\section*{Tunnel junction fed by an RC line: parameters from the current curvature}

\subsection*{Result}

A tunnel junction of tunnel resistance $R_T$ is connected to a uniform, semi-infinite resistive strip with resistance $R_0$ and capacitance $C_0$ per length. The premises are zero temperature, normal electrodes with constant densities of states, lowest order in tunnelling, no junction capacitance, no line inductance and no impedance in the other lead. With $e>0$, $R_K=h/e^2$ and $V>0$, the probability density for the environment to absorb the energy $E>0$ is
\begin{equation}
P(E)=\sqrt{\frac{E_0}{4\pi E^3}}\;e^{-E_0/4E},\qquad E_0=\frac{4e^2R_0}{C_0R_K}, \label{P}
\end{equation}
and $P(E)=0$ for $E<0$. With $W=E_0/4e=eR_0/(C_0R_K)$, the curvature $S=d^2I/dV^2$ is
\begin{equation}
S(V)=\frac{1}{R_T}\sqrt{\frac{W}{\pi V^3}}\;e^{-W/V}. \label{S}
\end{equation}
For $V\to0$ the current itself behaves as
\begin{equation}
I(V)\simeq\frac{V^{5/2}}{\sqrt{\pi}\,W^{3/2}R_T}\;e^{-W/V}. \label{I}
\end{equation}

Let $V_*=1$ mV, $S_*=1$ nA/mV$^2$, $x=V_*/V$, $w=W/V_*$ and $y=\ln[(S/S_*)(V/V_*)^{3/2}]$. Equation (\ref{S}) becomes a straight line of slope $-w$ in $x$. For $n$ readings of equal relative error, least squares gives
\begin{equation}
w=-\frac{1}{Q}\sum_i(x_i-\bar x)(y_i-\bar y),\qquad Q=\sum_i(x_i-\bar x)^2, \label{w}
\end{equation}
\begin{equation}
C_0=\frac{eR_0}{wV_*R_K},\qquad R_T=\frac{\sqrt{w/\pi}}{S_*V_*}\,e^{-\bar y-w\bar x}. \label{CR}
\end{equation}

\subsection*{Problem}

The following readings were made up for this exercise and rounded as data are. The line is a chromium strip with $R_0=10$ k$\Omega/\mu$m, known to 1\,\%. Each $S$ has an independent standard error of 2\,\%; errors in $V$ are neglected. Find $C_0$ and $R_T$.

\begin{center}
\begin{tabular}{lccccc}
$V$ (mV) & 0.30 & 0.40 & 0.60 & 1.00 & 2.00\\
$S$ (nA/mV$^2$) & 1.13 & 1.69 & 2.18 & 2.07 & 1.20
\end{tabular}
\end{center}

\subsection*{Answer}

The sums are $\bar x=1.80$, $\bar y=-0.114$ and $Q=5.19$. Equations (\ref{w}) and (\ref{CR}), with the errors derived below, give
\begin{align}
W&=(1.031\pm0.009)\ \mathrm{mV},\\
C_0&=(60.2\pm0.8)\ \mathrm{aF}/\mu\mathrm{m},\\
R_T&=(100.4\pm1.5)\ \mathrm{k}\Omega.
\end{align}
Hence $E_0=4.12$ meV. The squared residuals of $y$, divided by their variance, sum to 1.8. This is below 3, the expectation for five readings and two fitted parameters.

Least squares fixes the two parameters of equation (\ref{S}), and the resulting curve $S(V)$ is plotted with the five readings for $W=1.031$ mV and $R_T=100.4$ k$\Omega$. It passes close to all the readings, which lie on both sides of its maximum. Towards small $V$ the curvature is strongly suppressed, while above the maximum it falls off slowly.

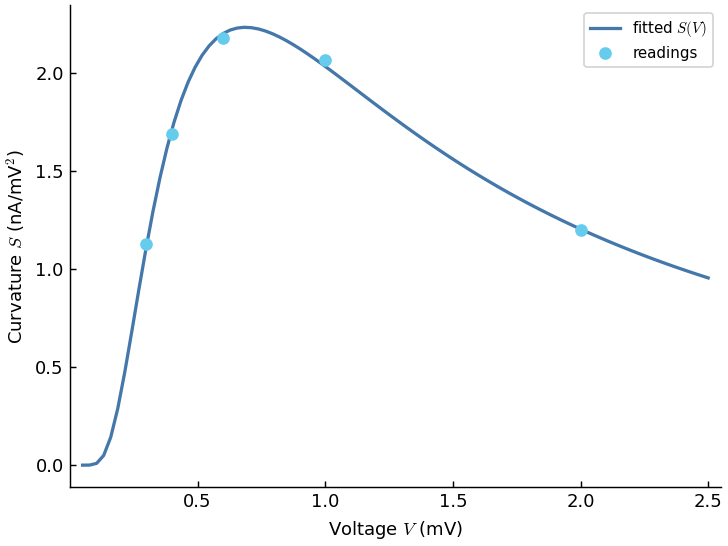

\subsection*{Proof of the model}

\textbf{Impedance.} With time factor $e^{i\omega t}$, adding a segment $dx$ to a semi-infinite line leaves its impedance unchanged:
\begin{equation}
Z=R_0\,dx+\frac{1}{i\omega C_0\,dx+1/Z}.
\end{equation}
To first order in $dx$ this requires $Z^2=R_0/(i\omega C_0)$. The passive root has $\mathrm{Re}\,Z=\sqrt{R_0/(2\omega C_0)}$ for $\omega>0$.

\textbf{Phase correlation.} At zero temperature
\begin{equation}
J(t)=2\int_0^\infty\frac{d\omega}{\omega}\frac{\mathrm{Re}\,Z}{R_K}\left(e^{-i\omega t}-1\right),\quad
P(E)=\int_{-\infty}^{\infty}\frac{dt}{2\pi\hbar}\,e^{J(t)+iEt/\hbar}.
\end{equation}
For $s>0$, integration by parts gives $\int_0^\infty\omega^{-3/2}(1-e^{-\omega s})\,d\omega=2\sqrt{\pi s}$. Continuation to $s=it$ yields
\begin{equation}
J(t)=-\frac{4}{R_K}\sqrt{\frac{\pi R_0}{2C_0}}\sqrt{it}=-\sqrt{\frac{iE_0t}{\hbar}},
\end{equation}
where $h=e^2R_K$ was used.

\textbf{Energy distribution.} Let $F(\lambda)=\int_0^\infty P(E)e^{-\lambda E}dE$ with $P$ from (\ref{P}). Substituting $E\to E_0/(4\lambda E)$ in $F'=-\int_0^\infty EPe^{-\lambda E}dE$ gives $F'=-\frac12\sqrt{E_0/\lambda}\,F$. Since
\begin{equation}
\int_0^{E}P(E')\,dE'=\mathrm{erfc}\sqrt{E_0/4E}
\end{equation}
tends to 1 for $E\to\infty$, $F(0)=1$ and $F=e^{-\sqrt{E_0\lambda}}$. At $\lambda=it/\hbar$ this is $e^{J(t)}$, which proves (\ref{P}) by uniqueness of the Fourier transform.

\textbf{Current.} The golden rule gives
\begin{equation}
I(V)=\frac{1}{eR_T}\int_0^{eV}(eV-E)P(E)\,dE.
\end{equation}
Two derivatives give $S=(e/R_T)P(eV)$, which is (\ref{S}). Substituting $E=eV/(1+qV/W)$ gives
\begin{equation}
I=\frac{V^{5/2}e^{-W/V}}{\sqrt\pi\,W^{3/2}R_T}\int_0^\infty\frac{q\,e^{-q}\,dq}{(1+qV/W)^{3/2}}.
\end{equation}
The integral tends to 1 for $V\to0$, which proves (\ref{I}).

\subsection*{Propagation of errors}

Let $\sigma$ be the relative error of $S$ and $\rho$ that of $R_0$, independent of the readings. To first order $\delta y_i=\delta S_i/S_i$, so (\ref{w}) gives
\begin{equation}
\delta w=-\frac1Q\sum_i(x_i-\bar x)\,\delta y_i,\qquad \sigma_w^2=\frac{\sigma^2}{Q}.
\end{equation}
Because $C_0\propto R_0/w$,
\begin{equation}
\left(\frac{\sigma_{C}}{C_0}\right)^2=\rho^2+\frac{\sigma^2}{Qw^2}.
\end{equation}
For the tunnel resistance, (\ref{CR}) gives
\begin{equation}
\delta\ln R_T=-\delta\bar y-\left(\bar x-\frac{1}{2w}\right)\delta w.
\end{equation}
The covariance of $\bar y$ and $w$ is proportional to $\sum_i(x_i-\bar x)=0$. Therefore
\begin{equation}
\left(\frac{\sigma_{R}}{R_T}\right)^2=\sigma^2\left[\frac1n+\frac{1}{Q}\left(\bar x-\frac{1}{2w}\right)^2\right].
\end{equation}
The relative errors are 1.3\,\% for $C_0$ and 1.5\,\% for $R_T$. The error of $R_0$ enters $C_0$ but not $R_T$.